# Dipole moments from dilute solution: the Guggenheim formula

The permittivity and refractive index of dilute solutions give the dipole moment $\mu$ of a polar solute in a nonpolar solvent. The eight problems below derive the formula

$$\mu^2=\frac{27\,\varepsilon_0 kT}{N_A(\varepsilon_1+2)(n_1^2+2)}\;\lim_{c\to0}\frac{(\varepsilon-n^2)-(\varepsilon_1-n_1^2)}{c}$$

and apply it to a model solution of acetone in n-hexane.

## Conventions and premises

SI units are used. $\varepsilon$ is the static relative permittivity of the solution, $n$ its refractive index, and $c$ the amount of solute per volume of solution. The index 1 on $\varepsilon_1$ and $n_1$ marks the pure solvent. A polarisability $\alpha$ is induced moment divided by local field, averaged over orientations. It has an electronic part $\alpha^{e}$ and an atomic part $\alpha^{a}$, the latter from displaced nuclei. Molecular quantities carry the index 1 for solvent and 2 for solute.

The premises are:

1. Each solute molecule has a permanent moment of fixed size $\mu$, and solvent molecules have none. Polarisabilities and $\mu$ do not depend on composition.
2. Every molecule feels the Lorentz local field, and the solute dipoles orient independently of each other.
3. The solution is nonmagnetic and transparent at the optical frequency, so $n^2$ is its optical relative permittivity. Only $\alpha^e$ responds there, with its static value.
4. Volumes add: with constant molar volumes $v_1$ and $v_2$, the concentrations obey $c_1v_1+c\,v_2=1$.
5. Atomic polarisability is proportional to volume: $\alpha_2^a/v_2=\alpha_1^a/v_1$.
6. The solvent satisfies $\varepsilon_1=n_1^2$.

Premise 6 enters in the last step of Problem 5. Without it, a slightly longer formula results.

## Problem 1: How much does a dipole align?

A dipole $\mu$ sits in a local field $F$ at temperature $T$. Find its mean moment along the field to first order in $F$, and the next term of the series.

**Solution.** The energy is $-\mu F\cos\theta$. Put $t=\cos\theta$ and $x=\mu F/kT$. Equal intervals of $t$ cover equal solid angles, so the Boltzmann average is

$$\langle t\rangle=\frac{\int_{-1}^{1}t\,e^{xt}\,dt}{\int_{-1}^{1}e^{xt}\,dt}=\coth x-\frac1x=\frac x3-\frac{x^3}{45}+\dots$$

To first order the mean moment is therefore

$$\mu\langle t\rangle=\frac{\mu^2}{3kT}\,F .$$

A permanent dipole thus acts like an additional polarisability $\mu^2/3kT$. The cubic term lowers the linear result by the fraction $x^2/15$. Problem 8 evaluates this fraction for a chosen measuring field.

## Problem 2: From molecules to permittivity

Derive the Debye equation for the mixture, and the corresponding equation for $n^2$.

**Solution.** Let $G$ be the sum of all polarisabilities per unit volume, including the orientation term. The polarisation is $P=GF$, and the Lorentz field is $F=E+P/3\varepsilon_0$. With $P=\varepsilon_0(\varepsilon-1)E$ this becomes

$$F=\frac{\varepsilon+2}{3}\,E .$$

Insert both expressions into $P=GF$ and divide by $\varepsilon_0(\varepsilon+2)E$:

$$\frac{\varepsilon-1}{\varepsilon+2}=\frac{G}{3\varepsilon_0}.$$

The number densities are $N_Ac_1$ for the solvent and $N_Ac$ for the solute. Written out, the static equation is

$$\frac{\varepsilon-1}{\varepsilon+2}=\frac{N_A}{3\varepsilon_0}\left[c_1(\alpha_1^e+\alpha_1^a)+c\left(\alpha_2^e+\alpha_2^a+\frac{\mu^2}{3kT}\right)\right].$$

At the optical frequency premise 3 leaves the electronic terms:

$$\frac{n^2-1}{n^2+2}=\frac{N_A}{3\varepsilon_0}\left[c_1\alpha_1^e+c\,\alpha_2^e\right].$$

## Problem 3: Remove the electronic part

Combine the two equations so that the electronic polarisabilities drop out.

**Solution.** Subtract the optical equation from the static one. On the left, use a common denominator:

$$\frac{\varepsilon-1}{\varepsilon+2}-\frac{n^2-1}{n^2+2}=\frac{(\varepsilon-1)(n^2+2)-(n^2-1)(\varepsilon+2)}{(\varepsilon+2)(n^2+2)}.$$

In the numerator the products $\varepsilon n^2$ and the constants cancel, which leaves $3(\varepsilon-n^2)$. Hence

$$\frac{3(\varepsilon-n^2)}{(\varepsilon+2)(n^2+2)}=\frac{N_A}{3\varepsilon_0}\left[c_1\alpha_1^a+c\,\alpha_2^a+\frac{c\,\mu^2}{3kT}\right].$$

This explains why the difference $\varepsilon-n^2$ appears in the final formula. The refractive index has replaced any separate estimate of the electronic polarisabilities.

## Problem 4: Remove the atomic part

Show that subtracting the pure-solvent value removes the atomic polarisabilities.

**Solution.** By premise 5, $\alpha_2^a=\alpha_1^a v_2/v_1$. The atomic sum is then

$$c_1\alpha_1^a+c\,\alpha_2^a=\frac{\alpha_1^a}{v_1}\,(c_1v_1+c\,v_2)=\frac{\alpha_1^a}{v_1},$$

where the last step is premise 4. The result does not depend on $c$. Replacing solvent by solute exchanges equal amounts of atomic polarisability, volume for volume.

Define

$$Y(c)=\frac{3(\varepsilon-n^2)}{(\varepsilon+2)(n^2+2)} .$$

Its value $Y(0)$ for the pure solvent contains the same atomic sum, so

$$Y(c)-Y(0)=\frac{N_A\,\mu^2}{9\,\varepsilon_0kT}\;c .$$

The molar volumes have dropped out too.

## Problem 5: Take the dilute limit

Express $\mu^2$ through the initial slopes

$$S_\varepsilon=\lim_{c\to0}\frac{\varepsilon-\varepsilon_1}{c},\qquad S_n=\lim_{c\to0}\frac{n^2-n_1^2}{c}.$$

Then obtain the Guggenheim formula, and find what changes when premise 6 is not met.

**Solution.** Write $Y$ as the difference of two fractions, as in Problem 3. The derivative of $(y-1)/(y+2)$ with respect to $y$ is $3/(y+2)^2$. The slope of $Y$ at $c=0$ is therefore

$$Y'(0)=\frac{3S_\varepsilon}{(\varepsilon_1+2)^2}-\frac{3S_n}{(n_1^2+2)^2}.$$

Equate this to $N_A\mu^2/(9\varepsilon_0kT)$ and solve for $\mu^2$:

$$\mu^2=\frac{27\,\varepsilon_0kT}{N_A}\left[\frac{S_\varepsilon}{(\varepsilon_1+2)^2}-\frac{S_n}{(n_1^2+2)^2}\right].$$

Call this the *two-slope form*. It rests on premises 1 to 5.

Under premise 6 both denominators equal $(\varepsilon_1+2)(n_1^2+2)$. With

$$S=S_\varepsilon-S_n=\lim_{c\to0}\frac{(\varepsilon-n^2)-(\varepsilon_1-n_1^2)}{c}$$

the two-slope form becomes the Guggenheim formula:

$$\mu_G^2=\frac{27\,\varepsilon_0kT}{N_A(\varepsilon_1+2)(n_1^2+2)}\,S .$$

If $\varepsilon_1\neq n_1^2$, subtract the two-slope form from the Guggenheim form. Collecting the terms in $S_\varepsilon$ and in $S_n$ gives

$$\mu_G^2-\mu^2=\frac{27\,\varepsilon_0kT}{N_A}\,\frac{\varepsilon_1-n_1^2}{(\varepsilon_1+2)(n_1^2+2)}\left[\frac{S_\varepsilon}{\varepsilon_1+2}+\frac{S_n}{n_1^2+2}\right].$$

For $\varepsilon_1>n_1^2$ and a positive bracket, the Guggenheim formula gives the larger moment.

## Problem 6: Why extrapolate to zero concentration?

Let $\Delta=(\varepsilon-n^2)-(\varepsilon_1-n_1^2)$. Find how $\Delta/c$ changes with $c$ to first order.

**Solution.** By premise 4, $c_1$ is linear in $c$. The right-hand sides of both equations in Problem 2 are then linear in $c$. For the static one, with a constant $k_\varepsilon$,

$$\frac{\varepsilon-1}{\varepsilon+2}=\frac{\varepsilon_1-1}{\varepsilon_1+2}+k_\varepsilon c .$$

Differentiate once to get $\varepsilon'=k_\varepsilon(\varepsilon+2)^2/3$. Differentiate again and eliminate $k_\varepsilon$:

$$\varepsilon''=\frac{2\,\varepsilon'^2}{\varepsilon+2}.$$

The same relation holds with $n^2$ in place of $\varepsilon$. Taylor expansion of both quantities then gives

$$\frac{\Delta}{c}=S+Bc+\dots,\qquad B=\frac{S_\varepsilon^2}{\varepsilon_1+2}-\frac{S_n^2}{n_1^2+2}.$$

So $\Delta/c$ is not constant, even for dipoles that orient independently. The curvature comes from the local field, which grows with $\varepsilon$. A straight line through $\Delta/c$ against $c$ has the wanted limit $S$ as its intercept.

## Problem 7: From the balance to the intercept

(a) Which densities are needed to find $S$? (b) Four solutions have concentrations $h,2h,3h,4h$. Find the least-squares intercept of $y_j=\Delta_j/c_j$. (c) Each permittivity reading, including that of the solvent, has an independent standard uncertainty $u$. Find the uncertainty of $S$, with the values of $n$ and $c$ held fixed.

**Solution.** (a) If a mass $m$ of solute is made up with solvent to a known final volume $V$, then $c=m/(MV)$, where $M$ is the molar mass of the solute. No density enters. If instead the solutions are specified by the mass fraction $w$ of solute, then $c=w\rho/M$ with solution density $\rho$. As $w\to0$, $\rho$ tends to the solvent density $\rho_1$, and

$$S=\frac{M}{\rho_1}\lim_{w\to0}\frac{\Delta}{w}.$$

The limit thus needs the density of the pure solvent, but not the densities of the solutions.

(b) Fit $y=a+bj$ to $j=1,2,3,4$. The mean of $j$ is $5/2$, and the squared deviations from it add up to 5. The slope per step is

$$b=\frac{3(y_4-y_1)+(y_3-y_2)}{10}.$$

The intercept is the mean of the $y_j$ minus $5b/2$:

$$S=a=y_1+\frac{y_2-y_4}{2}.$$

The third reading has zero weight in the intercept, though it does enter the slope. The slope with respect to concentration is $b/h$.

(c) Insert $y_j=\Delta_j/(jh)$. The permittivities of solutions 1, 2 and 4 enter $S$ with the factors $1/h$, $1/4h$ and $-1/8h$. The solvent reading enters every $\Delta_j$, with the total factor $-9/8h$. Adding the squares gives

$$u_S=\frac uh\sqrt{1+\frac1{16}+\frac1{64}+\frac{81}{64}}=\frac uh\sqrt{\frac{75}{32}} .$$

The solvent reading has the largest factor of all, so it deserves the most repeats.

## Problem 8: Acetone in n-hexane

Acetone is the solute and n-hexane the solvent of a model solution that obeys premises 1 to 5. The temperature is 298.15 K. The permittivities and refractive indices in the table are assumed readings, so the moment found from them belongs to the model.

(a) What mass of acetone makes 100 cm³ of the most concentrated solution? (b) Find the dipole moment from the Guggenheim formula and from the two-slope form. (c) Find its uncertainty for an assumed $u$ = 0.0001 in each permittivity. (d) Check the linear response for an assumed measuring field of 100000 V/m.

| $c$ (mol/m³) | $\varepsilon$ | $n$ | $\Delta/c$ (cm³/mol) |
|---|---|---|---|
| 0 | 1.9000 | 1.3700 | – |
| 50 | 1.9435 | 1.3699 | 875.5 |
| 100 | 1.9879 | 1.3698 | 884.5 |
| 150 | 2.0333 | 1.3697 | 894.1 |
| 200 | 2.0796 | 1.3696 | 903.5 |

**Solution.** (a) The molecular mass of acetone, C₃H₆O, is 58.08 amu. The required mass is $m=cMV$ = 1.16 g.

(b) The last column rises with concentration, as Problem 6 predicts for $B>0$. The intercept rule of Problem 7 gives

$S$ = 866.0 cm³/mol.

The fitted slope is 1.87 × 10⁵ cm⁶/mol². The expression for $B$ gives 1.90 × 10⁵ cm⁶/mol², so the readings have the curvature expected from the local field.

$\Delta/c$ is plotted against $c$ for the four acetone solutions at 298.15 K, together with the least-squares line. The line reaches the limit $S$, marked by the horizontal line, at $c=0$. All four readings lie above this limit, and their distance from it grows with concentration.

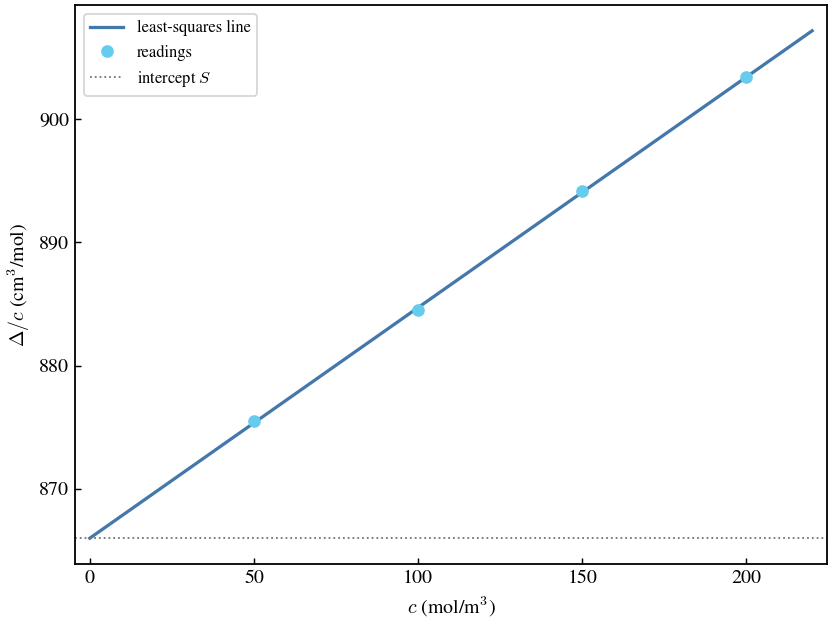

The solvent factors are $\varepsilon_1+2$ = 3.900 and $n_1^2+2$ = 3.8769. With one debye (D) equal to 3.336 × 10⁻³⁰ C m, the Guggenheim formula yields

$\mu_G$ = 2.900 D.

If the most concentrated solution were used without extrapolation, its $\Delta/c$ in place of $S$ would give the larger value 2.962 D.

For the two-slope form, apply the same intercept rule separately to $(\varepsilon-\varepsilon_1)/c$ and $(n^2-n_1^2)/c$. The results are $S_\varepsilon$ = 860.5 cm³/mol and $S_n$ = −5.48 cm³/mol. They lead to

$\mu$ = 2.892 D.

The two moments differ because the assumed solvent has $\varepsilon_1-n_1^2$ = 0.0231, so premise 6 is not met. The sign agrees with Problem 5: the Guggenheim value is the higher one. For this model the two-slope value is the one that follows from the premises.

(c) The step is $h$ = 50 mol/m³, which gives $u_S$ = 3.06 cm³/mol. With the solvent factors held fixed, $\mu_G$ is proportional to $\sqrt S$. To first order its uncertainty is then

$$u_\mu=\mu_G\,\frac{u_S}{2S},$$

which equals 0.0051 D. The difference between the two forms, 0.0085 D, is larger than this. With readings of this quality it is therefore worth using the two-slope form.

(d) The local field is $F=(\varepsilon+2)E/3$. For the most concentrated solution and $\mu_G$, the ratio $x=\mu_GF/kT$ is 3.2 × 10⁻⁴. The cubic term of Problem 1 changes the mean moment by the fraction $x^2/15$ = 6.8 × 10⁻⁹, which is smaller than the relative uncertainty $u_\mu/\mu_G$ = 0.0018.